# Field exponent of the magnetocaloric entropy change

**Conventions.** $H\ge 0$ is the internal field and $M$ the magnetisation along it. $G$ and $S$ are taken per unit reference volume at constant pressure. Magnetisation is reversible and, below $T_c$, zero field means $H\to0^+$. Define

$$\Delta S(T,H)=S(T,H)-S(T,0),\qquad n(T,H)=\left(\frac{\partial\ln|\Delta S|}{\partial\ln H}\right)_T,\qquad t=\frac{T-T_c}{T_c}.$$

With fixed scales $M_0$ and $H_0$, write $m=M/M_0$, $h=H/H_0$ and $B_0=\mu_0H_0$.

## Problem 1. Entropy change and its low-field exponents

Starting from $dG=-S\,dT-\mu_0M\,dH$, find $\Delta S$. Then find $n$ for $H\to0$ (a) above $T_c$, where $M\simeq\chi(T)H$, and (b) below $T_c$, where $M\to M_s(T)$. Assume that these limits may be differentiated with respect to $T$, and that $\chi'$ and $M_s'$ are nonzero.

**Solution.** Equality of the mixed second derivatives of $G$ gives $(\partial S/\partial H)_T=\mu_0(\partial M/\partial T)_H$. Hence

$$\Delta S=\mu_0\int_0^H\left(\frac{\partial M}{\partial T}\right)_{H'}dH'.$$

(a) The integrand tends to $\chi'(T)H'$, so $\Delta S\simeq\tfrac12\mu_0\chi'H^2$ and $n\to2$.

(b) The integrand tends to $M_s'(T)$, so $\Delta S\simeq\mu_0M_s'H$ and $n\to1$.

In the scaled variables,

$$\Delta S=\frac{B_0M_0}{T_c}\,s,\qquad s=\int_0^h\left(\frac{\partial m}{\partial t}\right)_{h'}dh'.$$

## Problem 2. The exponent at $T_c$ from scaling

Let the equation of state have the scaling form $m=|t|^{\beta}f_\pm(h/|t|^{\Delta})$, with zero-field susceptibility $\propto t^{-\gamma}$ above $T_c$. Find $\Delta$ and $n(T_c)$.

**Solution.** For small argument above $T_c$, $f_+$ is linear, so $m\propto t^{\beta-\Delta}h$. Comparison with $t^{-\gamma}$ gives $\Delta=\beta+\gamma$.

For $h>0$ the same law can be written as

$$m=h^{\beta/\Delta}\,\Phi\!\left(t/h^{1/\Delta}\right).$$

Take $\Phi$ differentiable at zero with $\Phi'(0)\ne0$. Then at $t=0$

$$\left(\frac{\partial m}{\partial t}\right)_h=\Phi'(0)\,h^{(\beta-1)/(\beta+\gamma)}.$$

The integral from zero field converges if $2\beta+\gamma>1$. It gives $|\Delta S|\propto H^{n}$ with

$$\boxed{\,n(T_c)=1+\frac{\beta-1}{\beta+\gamma}\,}$$

For the mean-field values $\beta=1/2$, $\gamma=1$ this is $n=2/3$.

## Problem 3. Check on an explicit equation of state

Take $h=m\,(t+m^{1/\beta})^{\gamma}$ with $2\beta+\gamma>1$. Find $s$ at $t=0$, including its prefactor.

**Solution.** Dividing by $|t|^{\beta+\gamma}$ leaves a relation between $h/|t|^{\beta+\gamma}$ and $m/|t|^\beta$ for each sign of $t$, so the law has the scaling form.

The equation need not be solved for $m$. Along an isotherm,

$$\left(\frac{\partial m}{\partial t}\right)_h dh=-\left(\frac{\partial h}{\partial t}\right)_m dm .$$

At $t=0$ the magnetisation starts from zero, and $(\partial h/\partial t)_m=\gamma\,m^{1+(\gamma-1)/\beta}$. Therefore

$$s=-\gamma\int_0^m m'^{\,1+(\gamma-1)/\beta}dm'=-\frac{\beta\gamma}{2\beta+\gamma-1}\,m^{(2\beta+\gamma-1)/\beta}.$$

Inserting $m=h^{\beta/(\beta+\gamma)}$,

$$s=-\frac{\beta\gamma}{2\beta+\gamma-1}\,h^{(2\beta+\gamma-1)/(\beta+\gamma)}.$$

The exponent equals $1+(\beta-1)/(\beta+\gamma)$, as in Problem 2. The mean-field prefactor is $-1/2$.

## Problem 4. Mean-field exponent at any temperature

Use the Landau free energy

$$g=g_0(T)+\tfrac a2\,tM^2+\tfrac b4M^4-\mu_0HM,$$

with constants $a,b>0$. Find $\Delta S$ and $n$ on both sides of $T_c$.

**Solution.** Choose $M_0=\sqrt{a/b}$ and $B_0=aM_0$. Minimising $g$ gives

$$h=tm+m^3,$$

with the positive root for $h>0$. This is the law of Problem 3 with $\beta=1/2$, $\gamma=1$. In zero field, $m_s^2=0$ for $t\ge0$ and $m_s^2=-t$ for $t<0$.

Since $(\partial h/\partial t)_m=m$, the isotherm integral runs from $m_s$ to $m$:

$$s=-\tfrac12(m^2-m_s^2),\qquad \Delta S=-\frac{B_0M_0}{2T_c}\,(m^2-m_s^2).$$

Using $(\partial m/\partial h)_t=1/(3m^2+t)$,

$$n=\frac{2mh}{(3m^2+t)(m^2-m_s^2)}.$$

Substituting $h=m(m^2+t)$:

$$n=\frac{2(m^2+t)}{3m^2+t}\quad(t\ge0),\qquad n=\frac{2m^2}{3m^2+t}\quad(t<0).$$

Both expressions give $2/3$ at $t=0$.

## Problem 5. Shape of $n(T)$ at fixed field

Show for the model of Problem 4 that, at fixed $h>0$, $n$ is smallest at $T_c$, tends to 2 far above it and to 1 far below it. Where is $|\Delta S|$ largest?

**Solution.** Put $u=m^2/|t|$. Then

$$n-\frac23=\frac{4}{3(3u+1)}\quad(t>0),\qquad n-\frac23=\frac{2}{3(3u-1)}\quad(t<0,\ u>1).$$

Both differences are positive, so the minimum is at $T_c$. The equation of state becomes

$$\frac{h}{|t|^{3/2}}=\sqrt u\,(u\pm1),$$

with the upper sign above $T_c$. The right side increases with $u$. As $|t|$ grows at fixed $h$, $u$ therefore falls, to 0 above $T_c$ and to 1 below. Hence $n$ rises monotonically away from $T_c$, towards 2 and 1 respectively. "Far" means $|t|^{3/2}\gg h$ within the Landau form.

For the size of $\Delta S$, note that $(\partial m/\partial t)_h=-m/(3m^2+t)<0$. Above $T_c$, $-2s=m^2$ falls as $t$ rises. Below $T_c$, $-2s=m^2+t=h/m$ falls as $t$ decreases, because $m$ grows. So $|\Delta S|$ peaks at $T_c$.

## Problem 6. A model of La$_{1-x}$Sr$_x$MnO$_3$

Represent La$_{1-x}$Sr$_x$MnO$_3$ with $x$ = 0.3 by the Landau model with assumed parameters $T_c$ = 365 K, $M_0$ = 8 × 10⁵ A/m and $B_0$ = 400 T. Internal fields $\mu_0H$ of 1 T and 5 T are applied.

(a) Find $\Delta S$ at $T_c$ for both fields.
(b) Tabulate $n$ around $T_c$.
(c) Replace the mean-field exponents by the assumed pair $\beta$ = 0.37, $\gamma$ = 1.39. How do $n(T_c)$ and the ratio of the two entropy changes alter?

**Solution.** All results belong to the model with these parameters.

(a) At $T_c$, $m=h^{1/3}$, so

$$\Delta S=-\frac{B_0M_0}{2T_c}\left(\frac{\mu_0H}{B_0}\right)^{2/3}.$$

This gives −8070 J/(m³ K) at 1 T and −2.36 × 10⁴ J/(m³ K) at 5 T. The entropy falls when the field is applied. The ratio of the two values is 2.92, smaller than the field ratio 5.00 because $n<1$.

(b) At each temperature, solve $m^3+tm=\mu_0H/B_0$ for its positive root and insert it in the formulas of Problem 4.

| $T$ (K) | $n$ at 1 T | $n$ at 5 T |
|---|---|---|
| 325 | 0.970 | 0.896 |
| 345 | 0.929 | 0.825 |
| 365 | 2/3 | 2/3 |
| 385 | 1.87 | 1.23 |
| 405 | 1.98 | 1.70 |

The lower field has the smaller $h/|t|^{3/2}$, so its entries lie nearer to 1 below $T_c$ and nearer to 2 above. At $T_c$ the two columns agree.

The monotonic rise of $n$ away from $T_c$, derived in Problem 5, is plotted here against the distance $|T-T_c|$ on either side, for $\mu_0H$ = 1 T and 5 T with $T_c$ = 365 K and $B_0$ = 400 T held fixed. All four curves start from the common value 2/3 at $T_c$, and those above $T_c$ climb towards 2, those below towards 1. On each side the curve for the lower field rises faster.

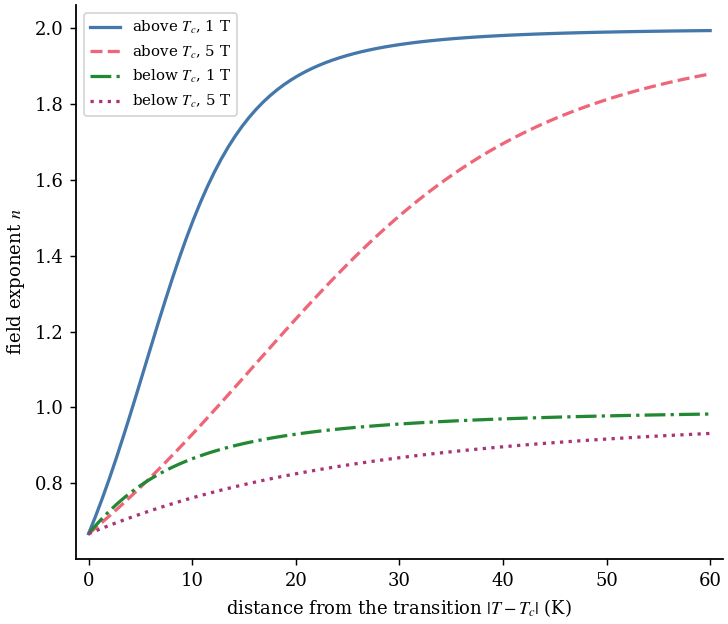

(c) Problem 2 gives $n(T_c)$ = 0.642, compared with 2/3 in mean field. The ratio of entropy changes at $T_c$ is

$$\frac{|\Delta S(H_2)|}{|\Delta S(H_1)|}=\left(\frac{H_2}{H_1}\right)^{n},$$

which is now 2.81 instead of 2.92. The scales $M_0$ and $B_0$ cancel from this ratio.

The temperature of the reading matters. In the Landau model, $n$ read at 385 K and 5 T is 1.23. Inserting that value in the formula for $n(T_c)$ would give a wrong relation between $\beta$ and $\gamma$, since the formula was derived at $t=0$.